Appendix. Limits and scaling of the zero-temperature switching time of a perpendicular macrospin

A.1 Premises and equation of motion

The free layer of a tunnel junction is treated as one rigid moment of volume V and magnetisation Ms, directed along the unit vector m. The film normal is z, the polar angle of m is θ, and u = cos θ. The anisotropy energy is Eb sin²θ with Eb = μ0 Ms Hk V/2, where the effective anisotropy field Hk > 0 includes the demagnetising contribution. The temperature is zero, there is no applied or stray field, and the polariser lies along z. A constant current I, switched on at t = 0, exerts a damping-like torque with an efficiency η independent of angle. Positive I is the polarity that pushes m away from +z. SI units are used, and the gyromagnetic ratio γ and the elementary charge e are positive.

With damping constant α, the Landau–Lifshitz–Gilbert equation with the Slonczewski torque is

dm/dt = −γμ0 Hk u m×z + α m×dm/dt + γμ0 HJ m×(m×z),   (1)

where HJ = ħηI/(2eμ0 Ms V). Taking the cross product of (1) with m and eliminating m×dm/dt gives

(1 + α²) dm/dt = −γμ0 (Hk u + αHJ) m×z + γμ0 (HJ − αHk u) m×(m×z).   (2)

The first term on the right has no z component, and the z component of m×(m×z) is −(1 − u²). The polar motion therefore separates from the precession:

du/ds = −(1 − u²)(i − u),   (3)

with s = t/tD, i = HJ/(αHk) = I/Ic0 and

tD = (1 + α²)/(αγμ0 Hk),   Ic0 = 4eαEb/(ħη).   (4)

The moment starts at an angle 0 < θ0 < π/2, with u0 = cos θ0. The switching time ts is the time taken to reach the equator. At zero current, (3) carries any u < 0 to −1 and any u > 0 to +1, so a pulse longer than ts reverses the cell and a shorter one does not.

For i > 1 the scaled time τ = ts/tD is the integral of 1/[(1 − u²)(i − u)] over u from 0 to u0. The integrand has the partial fractions

1/[2(i − 1)(1 − u)] + 1/[2(i + 1)(1 + u)] − 1/[(i² − 1)(i − u)],

and integration gives

τ = −ln(1 − u0)/[2(i − 1)] + ln(1 + u0)/[2(i + 1)] + ln[(i − u0)/i]/(i² − 1).   (5)

The integrand is positive and falls with i, so τ decreases when either i or θ0 increases. It remains finite on the interval whenever i > u0, which extends (5) to u0 < i < 1 and, as a limit, to i = 1.

A.2 Dimensional analysis

Equation (1) contains two rates, γμ0 Hk and γμ0 HJ, and the pure number α; the initial condition adds θ0. Dimensional analysis thus makes γμ0 Hk ts a function of three numbers: α, HJ/Hk and θ0. Equation (3) reduces these to two, i and θ0, by absorbing the damping into the units of time and current. The product of those units is a charge,

Q0 = Ic0 tD = (1 + α²) eN/η,   N = 2Ms V/(γħ),   (6)

where N is the angular momentum of the layer in units of ħ/2. The anisotropy cancels from Q0.

One exponent, S = −∂ ln τ/∂ ln i, fixes the response to the cell parameters. Differentiation under the integral shows that S is the mean of i/(i − u), weighted with the integrand of τ, so 1 < S < i/(i − u0). Since i is proportional to ηI/(αHk Ms V), the logarithmic derivatives of ts, each taken with θ0 and the other listed quantities fixed, are

with respect to I or η:   −S
with respect to Ms V:   S
with respect to Hk:   S − 1
with respect to α:   S − 1 + 2α²/(1 + α²).

At fixed current density, thickness, Ms and Hk, the area cancels from both i and tD, and hence from ts.

A.3 Small and large initial angle

For θ0 → 0 at fixed i > 1, insert 1 − u0 ≈ θ0²/2 and 1 + u0 ≈ 2 into (5) to obtain the logarithm and the constant. The next term follows from

∂τ/∂θ0 = −1/[sin θ0 (i − cos θ0)] ≈ −[1 + θ0²/6 − θ0²/(2(i − 1))]/[(i − 1)θ0].

Together these give

τ = [Λ + g(i)]/(i − 1) + (4 − i)θ0²/[12(i − 1)²] + O(θ0⁴),   (7)

with Λ = ln(2/θ0) and g(i) = ln[(i − 1)/(2i)]/(i + 1). The expansion requires both θ0² ≪ 1 and θ0² ≪ 2(i − 1). The logarithm expresses the exponential growth of a small tilt at the rate (i − 1)/tD. It diverges at θ0 = 0, where the torque vanishes, and in this regime each reduction of θ0 by a factor of 10 adds tD ln 10/(i − 1) to the time.

Inverting the first term of (7) gives the angle θp above which a pulse of length tp switches the cell:

θp ≈ 2[(i − 1)/(2i)]^(1/(i + 1)) exp[−(i − 1)tp/tD].   (8)

At the other end, for a start near the equator, the integrand can be expanded in u:

τ = u0/i + u0²/(2i²) + (1/i + 1/i³)u0³/3 + O(u0⁴).   (9)

The leading term is the time u0 Q0/I, which is free of Hk because the anisotropy field vanishes at the equator. The sum of the errors of the first terms of (7) and (9) tends to −∞ as θ0 → 0 and to [ln(4/π) + g(i)]/(i − 1) as θ0 → π/2. For i above 3.34 the latter value is positive, so the sum passes through zero. For these currents we define the crossover between the logarithmic and linear regimes as the angle θx at which the two terms err by equal and opposite amounts.

A.4 Currents near threshold

Put ε = i − 1. At fixed θ0 the poles of the first and third terms of (5) cancel as ε → 0. Expanding the integrand in ε and integrating term by term gives

τ = τ1 − Kε + O(ε²),   (10)

τ1 = u0/[2(1 − u0)] + L/2,   K = [(1 − u0)⁻² − 1]/4 + τ1/2,

where L = artanh u0 = ln cot(θ0/2). Here τ1 and K are the integrals of 1/[(1 − u)²(1 + u)] and 1/[(1 − u)³(1 + u)], and the series converges for |ε| < 1 − u0. A tilted moment therefore switches in a finite time at I = Ic0. The divergence lies at the lower current i = u0, where the starting point is a fixed point of (3); as i approaches it from above, the third term of (5) grows as −ln(i − u0)/sin²θ0.

For small θ0, τ1 ≈ 1/θ0² and K ≈ 1/θ0⁴, whereas (7) is logarithmic in θ0. To join the two regimes, let ε and θ0 tend to zero at fixed x = 2ε/θ0². With θ = θ0 y, the integral of dθ/[sin θ (i − cos θ)] becomes 2/θ0² times the integral of dy/[y(x + y²)] from 1 to ∞, so

τ ≈ ln(1 + x)/(xθ0²).   (11)

For x ≪ 1 this is 1/θ0² − ε/θ0⁴, the small-angle form of (10). For x ≫ 1 it is ln(2ε/θ0²)/(2ε) + θ0²/(4ε²), the small-ε form of (7). The crossover is at x = 1, or

i − 1 = θ0²/2.   (12)

At this current the excess drive ε equals the amount 1 − u0 ≈ θ0²/2 by which the initial tilt has already lowered the opposing term in (3).

A.5 Large currents

Expanding 1/(i − u) in powers of u/i gives

τ = L/i + M/i² + ρ,   M = ln(1/sin θ0).   (13)

The remainder ρ is the integral of u²/[i²(1 − u²)(i − u)]. Since u²/(1 − u²) integrates to L − u0, it is bounded by

(L − u0)/i³ < ρ < (L − u0)/[i²(i − u0)].   (14)

The leading term of (13) is the time Q0 L/I that the reversal would take without anisotropy. The second term is the first delay caused by damping in the anisotropy field, and its relative size is M/(Li). Inverting the series yields

I = Q0 L/ts + (M/L) Ic0 + O(Ic0/i).   (15)

The current is thus asymptotically linear in 1/ts. The ratio M/L is the mean of u with weight 1/(1 − u²), so it is less than u0, and the intercept of the straight line lies below Ic0.

The charge passed during switching is Q = I ts = Q0 iτ. Because i/(i − u) falls with i, Q decreases monotonically from infinity at i = u0 towards the lower bound Q0 L. We place the crossover to the large-current regime at the current i₂ for which Q is twice this bound, i₂ τ(i₂) = 2L. As θ0 → 0, (7) gives iτ/L → i/(i − 1), and hence i₂ → 2.

For a junction of constant resistance R, the Joule energy is

W = I²R ts = R Ic0 Q0 i²τ.   (16)

The second derivative of i²/(i − u) with respect to i is 2u²/(i − u)³, so W is convex in i. It diverges at i = u0, and at large current i²τ = Li + M + O(1/i). It therefore has a single minimum, at a current i*. With the first term of (7), the condition for the minimum is (i − 2)/[i(i − 1)] = −g′(i)/(Λ + g), where the prime denotes d/di. Expansion about i = 2, with g′(2) = 1/6 + (2 ln 2)/9, gives

i* = 2 − (3 + 4 ln 2)/(9Λ) + O(Λ⁻²).   (17)

A.6 Damping and anisotropy

The limits in α depend on what is held fixed. At fixed i, ts is proportional to 1/α + α. It scales as 1/α for weak damping, with relative correction α², and as α for strong damping, with relative correction 1/α². The crossover is the minimum at α = 1. Along this path the current itself grows in proportion to α.

At fixed current, the ratio j = HJ/Hk = αi is constant, and γμ0 Hk ts is 1 + α² times the integral of 1/[(1 − u²)(j − αu)]. Both factors increase with α. For α ≪ j and α ≪ 1,

γμ0 Hk ts = L/j + αM/j² + O(α²).   (18)

The time tends to the finite value L/(γμ0 HJ) as α → 0. Apart from the factor 1 + α², it has doubled at α = j/i₂, and it diverges at α = j/u0.

At fixed current the anisotropy enters ts = (Q0/I) iτ through i alone. The limit of small Hk is therefore (13), with a correction linear in Hk, and increasing Hk leads to the divergence at Hk = HJ/(αu0).

A.7 A cache cell at five times the critical current

Consider a model cell with the following assumed parameters: a disc of diameter 40 nm and thickness 1.5 nm, Ms = 1000 kA/m, μ0 Hk = 0.3 T, α = 0.01, η = 0.6, R = 4000 Ω, θ0 = 0.1 rad, and a g-factor of 2, so that γ is this multiple of μB/ħ. All values below are properties of this model.

The scales are Eb = 1.76 eV, Ic0 = 28.6 μA, tD = 1.90 ns and Q0 = 54.3 fC. The angular constants are L = 2.995 and M = 2.304. The table compares τ from (5) with the threshold form (11), the first term of (7) and the first two terms of (13).

i   |   Eq. (5)   |   Eq. (11)   |   Eq. (7)   |   Eq. (13)
1.001   |   92.2   |   91.2   |   −803   |   5.29
1.01   |   55.7   |   54.9   |   35.5   |   5.22
1.1   |   15.5   |   15.2   |   15.2   |   4.63
2   |   2.54   |   2.65   |   2.53   |   2.07
5   |   0.711   |   0.836   |   0.711   |   0.691
20   |   0.156   |   0.217   |   0.156   |   0.156

The threshold crossover (12) lies at i − 1 = 0.0050. The first row is below it, outside the range of (7), whose first term is negative there. At i = 1 the switching time is 192 ns. The large-current crossover lies at i₂ = 1.67.

How does the switching time pass from the threshold regime to that of large currents? The plot shows τ from (5) against i − 1 at θ0 = 0.1 rad, together with the threshold form (11), the first two terms of (13) and the two crossovers. Below i − 1 = θ0²/2 the time levels off at the finite value τ1 = 101; above it, (11) follows the fall closely until i is near i₂ and then lies increasingly too high, while (13) approaches the full result from below.

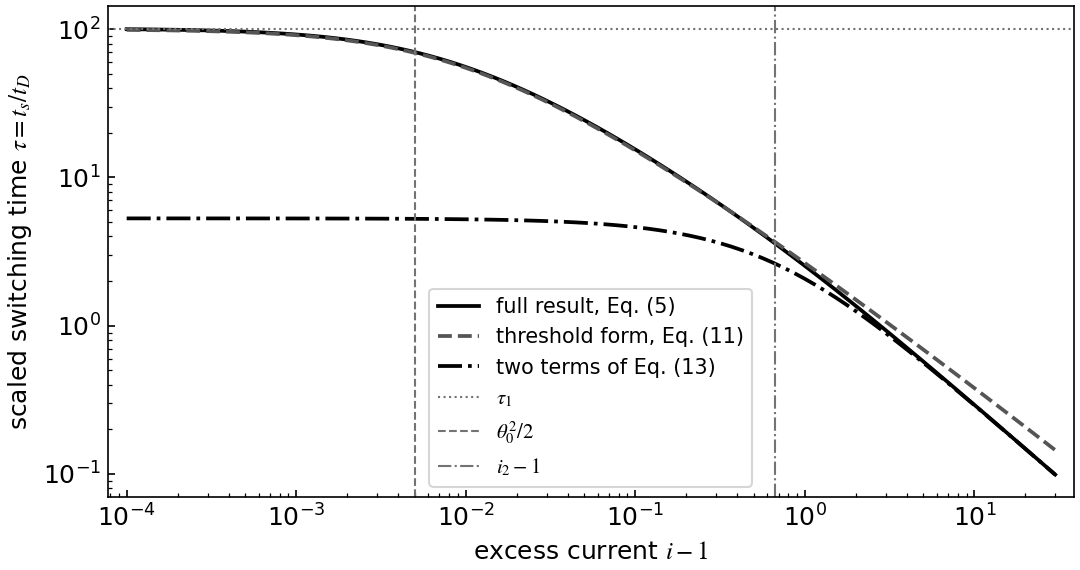

At the operating point i = 5 the current is 143 μA, and (5) gives τ = 0.7107, or

ts = 1.35 ns.

Here x = 800, i exceeds i₂, and θ0 is below the angular crossover θx = 1.14 rad. The cell is thus in the small-angle and large-current regimes at once. In (7), the logarithm contributes 0.7489 to τ, the term in g contributes −0.0382, and the θ0² term contributes −5.2 × 10⁻⁵. In (13), the leading term is 0.599 and the second is 0.0922. The remainder, 0.0196, lies between the bounds 0.0160 and 0.0200 of (14).

The exponent is S = 1.19, so the logarithmic sensitivity of ts to Hk at fixed current is 0.19. Removing the damping altogether at this current would shorten the time to 1.14 ns. The switching charge is 193 fC, against the lower bound of 163 fC.

The Joule energy is 110 fJ. Minimising (16) numerically gives i* = 1.74, for which the expansion (17) gives 1.79. At the minimum the energy is 61.9 fJ and the time is 6.21 ns. Operation at i = 5 therefore switches 4.61 times faster for 1.78 times the least energy.

To reach the equator in 1 ns, (5) requires i = 6.46, and the straight line (15) gives 6.45. If the current is instead kept at i = 5, a pulse of 2 ns switches the cell from initial angles above θp = 0.0252 rad, by (8), and each further factor of 10 in the smallest angle to be switched costs 1.09 ns of pulse length.